## Pressure shift of the white–grey tin equilibrium

A thin tin solder layer can consist of white tin (w), grey tin (g) or both. A confining pressure acts against the phase that needs more room. The derivation below turns this competition into a shift of the equilibrium temperature.

### Premises and conventions

1. The layer is a closed, one-component system. Its two phases are homogeneous and share one temperature $T$ and one pressure $p$.
2. The stress is hydrostatic, and $p$ is held constant while the phases convert. The boundaries of the layer move to accept any change of volume.
3. Energies of interfaces and of shear strain are left out, so the Gibbs energy of the layer is the sum of the bulk contributions of its phases.
4. Grey tin is assigned the larger molar volume and the lower molar enthalpy.

For every molar quantity $X$, the symbol $\Delta X=X_g-X_w$ denotes the change on forming grey tin from white tin. Premise 4 then reads $\Delta V>0$ and $\Delta H<0$. At constant pressure, with expansion work as the sole work, the heat absorbed equals the enthalpy change. The heat released per mole of grey tin formed is therefore

$$q=-\Delta H>0. \tag{1}$$

### Condition of equilibrium

Let the layer contain $n_w$ moles of white tin and $n_g$ moles of grey tin. By premise 3 its Gibbs energy is

$$G_{\text{layer}}=n_wG_w(T,p)+n_gG_g(T,p).$$

The layer is closed, so $dn_w=-dn_g$. At fixed $T$ and $p$ this gives

$$dG_{\text{layer}}=(G_g-G_w)\,dn_g=\Delta G\,dn_g. \tag{2}$$

At constant temperature and pressure a spontaneous change lowers the Gibbs energy. Grey tin is therefore favoured where $\Delta G<0$, and white tin where $\Delta G>0$. When both phases are present, $dn_g$ may have either sign, and equilibrium requires

$$\Delta G(T_0,p)=0. \tag{3}$$

This equation defines the equilibrium temperature $T_0(p)$. The total amount of tin has dropped out, so under these premises $T_0$ does not depend on the thickness of the layer.

### Slope of the equilibrium line

For one mole of either phase, $G=U-TS+pV$ and $dU=T\,dS-p\,dV$. Differentiating $G$ and inserting $dU$ gives

$$dG=dU-T\,dS-S\,dT+p\,dV+V\,dp=-S\,dT+V\,dp.$$

Subtracting the expression for white tin from that for grey tin yields

$$d(\Delta G)=-\Delta S\,dT+\Delta V\,dp. \tag{4}$$

Along the equilibrium line $\Delta G$ stays zero, so $d(\Delta G)=0$ for a step from $(T_0,p)$ to $(T_0+dT_0,\,p+dp)$. Hence

$$\Delta S\,dT_0=\Delta V\,dp. \tag{5}$$

The entropy change follows from the enthalpy change. Since $G=H-TS$ for each phase, $\Delta G=\Delta H-T\Delta S$. On the line the left side vanishes, and with equation (1)

$$\Delta S=\frac{\Delta H}{T_0}=-\frac{q}{T_0}<0. \tag{6}$$

Because $\Delta S$ is not zero, equation (5) may be divided by it:

$$\boxed{\frac{dT_0}{dp}=\frac{\Delta V}{\Delta S}=\frac{T_0\,\Delta V}{\Delta H}=-\frac{T_0\,\Delta V}{q}} \tag{7}$$

This is the Clapeyron equation for the formation of grey tin. The factors $T_0$, $\Delta V$ and $q$ are positive, so the equilibrium temperature falls as the pressure rises. The minus sign belongs to the form written with the released heat $q$. In the form written with $\Delta H$, the negative sign is contained in $\Delta H$ itself.

### Shift at a finite pressure

Equation (7) is a local slope. A finite shift requires a statement about how $\Delta V$ and $q$ vary along the line. Two further premises are adopted:

5. $\Delta V$ is independent of temperature and pressure.
6. The two phases have equal molar heat capacities at constant pressure, $\Delta C_p=0$.

The entropy difference is then constant, because the Maxwell relation from equation (4) and the definition of the heat capacity give

$$\left(\frac{\partial\Delta S}{\partial p}\right)_T=-\left(\frac{\partial\Delta V}{\partial T}\right)_p=0,
\qquad
\left(\frac{\partial\Delta S}{\partial T}\right)_p=\frac{\Delta C_p}{T}=0.$$

Let $p_r$ be a reference pressure, $T_r=T_0(p_r)$ the equilibrium temperature there, and $q_r$ the heat released at $(T_r,p_r)$. Equation (6), evaluated at the reference point, fixes the constant as $\Delta S=-q_r/T_r$. With the excess pressure $P=p-p_r$, integration of $dT_0/dp=\Delta V/\Delta S$ from $p_r$ to $p$ gives

$$T_0(P)=T_r\left(1-\frac{P\,\Delta V}{q_r}\right),\qquad 0\le P<\frac{q_r}{\Delta V}. \tag{8}$$

The upper limit on $P$ keeps the absolute temperature positive.

The heat released on the line also changes with pressure. From equations (6) and (8),

$$q(P)=-T_0(P)\,\Delta S=\frac{q_r}{T_r}\,T_0(P)=q_r-P\,\Delta V. \tag{9}$$

The released heat falls by $P\,\Delta V$, which is the additional work that the expanding layer does against the excess pressure. Equation (9) also shows that $T_0/q$ keeps its reference value $T_r/q_r$. The slope in equation (7) is therefore constant, in agreement with the straight line of equation (8).

### Which phase is favoured

The same premises give the Gibbs energy difference away from the line. Start at the reference point, where $\Delta G=0$. Changing the temperature to $T$ at pressure $p_r$ contributes $-\Delta S\,(T-T_r)$. Raising the pressure by $P$ at temperature $T$ then contributes $P\,\Delta V$. With $\Delta S=-q_r/T_r$,

$$\Delta G(T,P)=\frac{q_r}{T_r}(T-T_r)+P\,\Delta V=\frac{q_r}{T_r}\bigl[T-T_0(P)\bigr]. \tag{10}$$

The second form follows by inserting equation (8). Grey tin is favoured below $T_0(P)$ and white tin above it. In the interval $T_0(P)<T<T_r$ the excess pressure reverses the preference, from grey tin at the reference pressure to white tin under confinement. At a temperature $T<T_r$, setting $\Delta G=0$ in equation (10) gives the excess pressure at which this reversal occurs:

$$P^*(T)=\frac{q_r}{\Delta V}\left(1-\frac{T}{T_r}\right). \tag{11}$$

### Numerical illustration

Consider a model thin solder layer under a hydrostatic confinement of 50 MPa above the reference pressure. The model uses an assumed reference equilibrium temperature $T_r$ of 290 K, an assumed volume rise $\Delta V$ of 4 cm³/mol and an assumed released heat $q_r$ of 2 kJ/mol. The results below belong to this model.

The equilibrium temperature falls by 0.580 K per MPa. The confinement satisfies the condition on $P$ in equation (8), since $q_r/\Delta V$ is 500 MPa. The full pressure lowers the equilibrium temperature by 29 K:

| Quantity | Reference pressure | Under confinement |
|---|---:|---:|
| Equilibrium temperature (K) | 290 | 261 |
| Heat released on the line (kJ/mol) | 2 | 1.80 |
| $\Delta G$ at 270 K (J/mol) | −138 | 62.1 |

The last row refers to a layer kept at 270 K, which lies between the two equilibrium temperatures. Its $\Delta G$ is negative at the reference pressure and positive under confinement. Grey tin is thus favoured in the unconfined model layer, and white tin in the confined one. By equation (11), the preference changes at an excess pressure of 34.5 MPa, which is below the applied confinement.

The plot below shows the equilibrium temperature $T_0(P)$ of equation (8) against the excess pressure, with $T_r$ = 290 K, $\Delta V$ = 4 cm³/mol and $q_r$ = 2 kJ/mol held fixed. Grey tin is favoured below the falling line and white tin above it. The layer kept at 270 K crosses the line at $P^*$ and lies on the white-tin side at the applied 50 MPa.

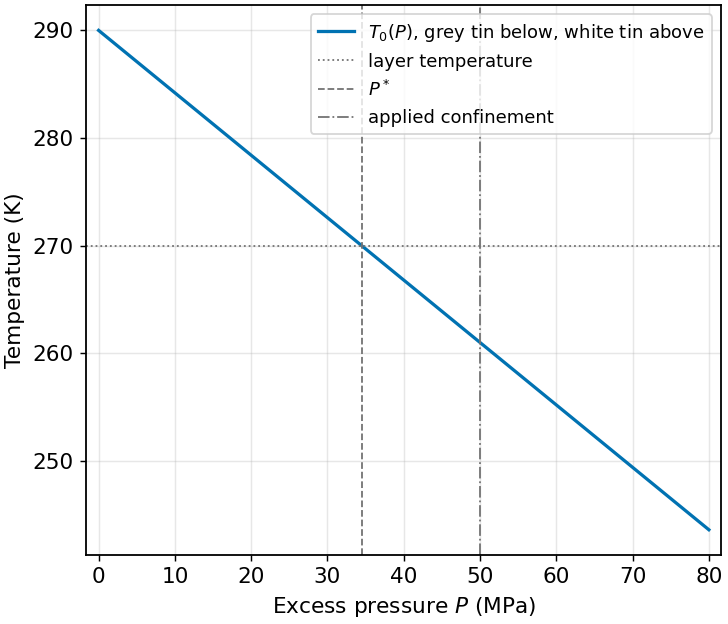

